# How much magnetisation does a gated iron surface gain?

A field at a metal surface draws in or expels screening electrons. In a ferromagnet these electrons carry a net moment. The task is to find that moment per electron, and from it the change in surface magnetisation of an Fe surface facing vacuum.

## Premises and conventions

- Up means majority spin, with its moment along the magnetisation. Each up electron contributes $+\mu_B$ and each down electron $-\mu_B$; orbital moments are left out.
- $D_\uparrow$ and $D_\downarrow$ are the densities of states at the Fermi level, per atom and spin. They are constant over the shifts considered and keep their values up to the surface.
- $\delta n_\uparrow$ and $\delta n_\downarrow$ are the added electrons per atom, with $\delta n=\delta n_\uparrow+\delta n_\downarrow$ and $\delta m=\delta n_\uparrow-\delta n_\downarrow$.
- The electrostatic potential $\phi$ shifts both bands by $-e\phi$, with $e>0$. Exchange adds $-J\,\delta m$ for up and $+J\,\delta m$ for down, with $J>0$.
- Both spins share one chemical potential, fixed by the bulk.
- $J(D_\uparrow+D_\downarrow)<1$.

The model Fe surface has the assumed values $D_\uparrow=$ 0.8 eV⁻¹, $D_\downarrow=$ 0.3 eV⁻¹ and $J=$ 0.45 eV. Their product $J(D_\uparrow+D_\downarrow)$ is 0.495, so the last premise holds.

## Wrong attempt

**This attempt contains an error, and its answer is wrong.**

The potential lowers both bands by $e\phi$, so the added electrons are

$$\delta n_\uparrow=D_\uparrow e\phi,\qquad \delta n_\downarrow=D_\downarrow e\phi .$$

The moment per screening electron, in units of $\mu_B$, is then

$$p_0=\frac{\delta m}{\delta n}=\frac{D_\uparrow-D_\downarrow}{D_\uparrow+D_\downarrow}.$$

For the model surface this gives $p_0=$ 0.455, which is the wrong answer.

> **Pause and predict.** Put the attempt's $\delta m$ back into the exchange shifts. Do the two spins still share one chemical potential?

## The symptom

Filling a band with $\delta n_\sigma$ electrons raises its highest occupied level by $\delta n_\sigma/D_\sigma$ relative to the band. Adding the shift of the band itself gives the change in each spin's chemical potential:

$$\delta\mu_\uparrow=\frac{\delta n_\uparrow}{D_\uparrow}-e\phi-J\,\delta m,\qquad
\delta\mu_\downarrow=\frac{\delta n_\downarrow}{D_\downarrow}-e\phi+J\,\delta m .$$

With the attempt's populations, the first two terms cancel in each expression. What remains is

$$\delta\mu_\downarrow-\delta\mu_\uparrow=2J\,\delta m=2J(D_\uparrow-D_\downarrow)e\phi .$$

Take $e\phi=$ 10 meV. The two chemical potentials of the model then differ by 4.50 meV, although equilibrium requires them to be equal. The down level is the higher one, so electrons would move from down to up and increase $\delta m$.

> **Pause and predict.** Would a half-metal, with $D_\downarrow=0$, have exposed the error?

Not through the moment per screening electron: the attempt gives $p_0=1$ there, and the mended result below gives the same value.

## The faulty line

The faulty line is $\delta n_\uparrow=D_\uparrow e\phi,\ \delta n_\downarrow=D_\downarrow e\phi$. It uses the electrostatic shift and omits the exchange shift that the induced moment itself produces.

## The mended derivation

Setting $\delta\mu_\uparrow=\delta\mu_\downarrow=0$ gives

$$\delta n_\uparrow=D_\uparrow(e\phi+J\,\delta m),\qquad
\delta n_\downarrow=D_\downarrow(e\phi-J\,\delta m).$$

> **Pause and predict.** Subtract the two equations. Which factor will multiply the attempt's $\delta m$?

Subtraction gives $\delta m=(D_\uparrow-D_\downarrow)e\phi+J(D_\uparrow+D_\downarrow)\delta m$, hence

$$\delta m=\frac{D_\uparrow-D_\downarrow}{1-J(D_\uparrow+D_\downarrow)}\,e\phi .$$

The factor is $1/[1-J(D_\uparrow+D_\downarrow)]$. The charge also changes. Addition gives $\delta n=(D_\uparrow+D_\downarrow)e\phi+J(D_\uparrow-D_\downarrow)\delta m$. Inserting $\delta m$ and using $(D_\uparrow+D_\downarrow)^2-(D_\uparrow-D_\downarrow)^2=4D_\uparrow D_\downarrow$ leads to

$$\delta n=\chi e\phi,\qquad
\chi=\frac{D_\uparrow+D_\downarrow-4JD_\uparrow D_\downarrow}{1-J(D_\uparrow+D_\downarrow)} .$$

The potential and the denominator cancel in the ratio:

$$\boxed{\,p=\frac{\delta m}{\delta n}=\frac{D_\uparrow-D_\downarrow}{D_\uparrow+D_\downarrow-4JD_\uparrow D_\downarrow}\,}$$

The moment per screening electron is $p\,\mu_B$. Since $4D_\uparrow D_\downarrow\le(D_\uparrow+D_\downarrow)^2$, the premise $J(D_\uparrow+D_\downarrow)<1$ makes the denominator of $p$ positive, and $\chi>0$.

### A check by energy

Hold $\delta n$ fixed, which also fixes the electrostatic energy. The part of the energy per atom that depends on $\delta m$ is

$$\frac{(\delta n+\delta m)^2}{8D_\uparrow}+\frac{(\delta n-\delta m)^2}{8D_\downarrow}-\frac{J}{2}\,\delta m^2 .$$

Its derivative with respect to $\delta m$ vanishes when

$$(D_\uparrow+D_\downarrow-4JD_\uparrow D_\downarrow)\,\delta m=(D_\uparrow-D_\downarrow)\,\delta n ,$$

which is the boxed result. The second derivative, $(D_\uparrow+D_\downarrow)/(4D_\uparrow D_\downarrow)-J$, is positive, so this is a minimum.

## From one electron to the surface

Let $s\ge0$ be the depth below the surface, $\Omega$ the volume per atom and $E$ the vacuum field, positive when it points out of the metal. All screening charge is contained in $\delta n$, and the background permittivity is $\varepsilon_0$. Poisson's equation reads

$$\frac{d^2\phi}{ds^2}=k^2\phi,\qquad k^2=\frac{e^2\chi}{\varepsilon_0\Omega}>0 .$$

The solution that vanishes deep in the metal is $\phi=\phi_0e^{-ks}$. The outward field is $d\phi/ds$, so matching at $s=0$ gives $\phi_0=-E/k$. The number of added electrons per area is

$$N_s=\int_0^\infty\frac{\chi e\phi}{\Omega}\,ds=-\frac{\varepsilon_0E}{e}.$$

> **Pause and predict.** Does an outward field raise or lower the surface magnetisation when $p>0$?

It lowers it, because an outward field removes electrons. The ratio $p$ is the same at every depth, so the moment per area changes by $\delta M_s=p\,\mu_BN_s$. With $\mu_0\varepsilon_0=1/c^2$,

$$\mu_0\frac{dM_s}{dE}=-p\,\frac{\mu_B}{ec^2}.$$

For a half-metal, $p=+1$ if the states at the Fermi level are up and $p=-1$ if they are down. The magnitude is then $\mu_B/(ec^2)=$ 6.44 × 10⁻²² T m²/V.

## Size of the error

Take a field of 1 V/nm pointing into the model Fe surface. It adds 0.0553 electrons per nm².

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| Moment per screening electron ($\mu_B$) | 0.455 | 0.749 |
| $\lvert\mu_0\,dM_s/dE\rvert$ (T m²/V) | 2.93 × 10⁻²² | 4.82 × 10⁻²² |
| Added surface moment ($\mu_B$/nm²) | 0.0251 | 0.0414 |

> **Pause and predict.** Which combination of $J$, $D_\uparrow$ and $D_\downarrow$ sets the relative error?

Dividing the two expressions for the moment per electron gives

$$1-\frac{p_0}{p}=\frac{4JD_\uparrow D_\downarrow}{D_\uparrow+D_\downarrow}.$$

For the assumed parameters, the wrong attempt falls short of the mended result by 39.3 %. The shortfall is the same for all three rows of the table, since each is proportional to the moment per screening electron. It vanishes when either spin has no states at the Fermi level.

The curves for $p$ and $p_0$ meet at 1 when $D_\downarrow=0$ and at 0 when $D_\downarrow=D_\uparrow$, and between these ends the mended result lies above the wrong attempt. Both are plotted against $D_\downarrow$, with $D_\uparrow=$ 0.8 eV⁻¹ and $J=$ 0.45 eV held fixed. The vertical line marks the model surface, at $D_\downarrow=$ 0.3 eV⁻¹.

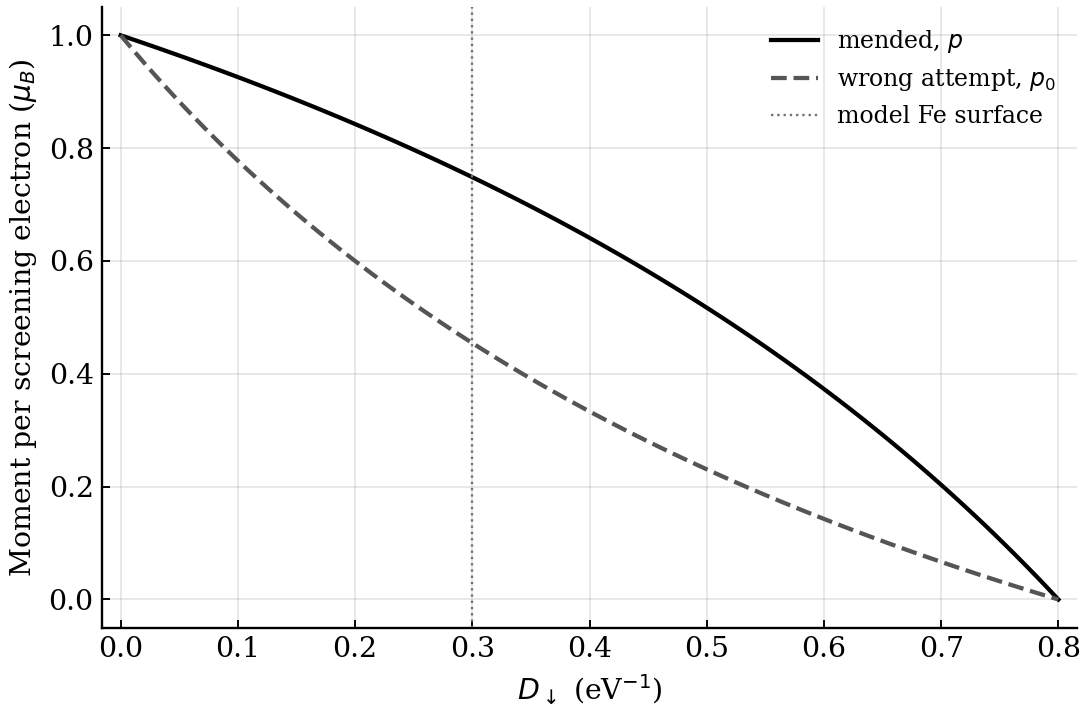

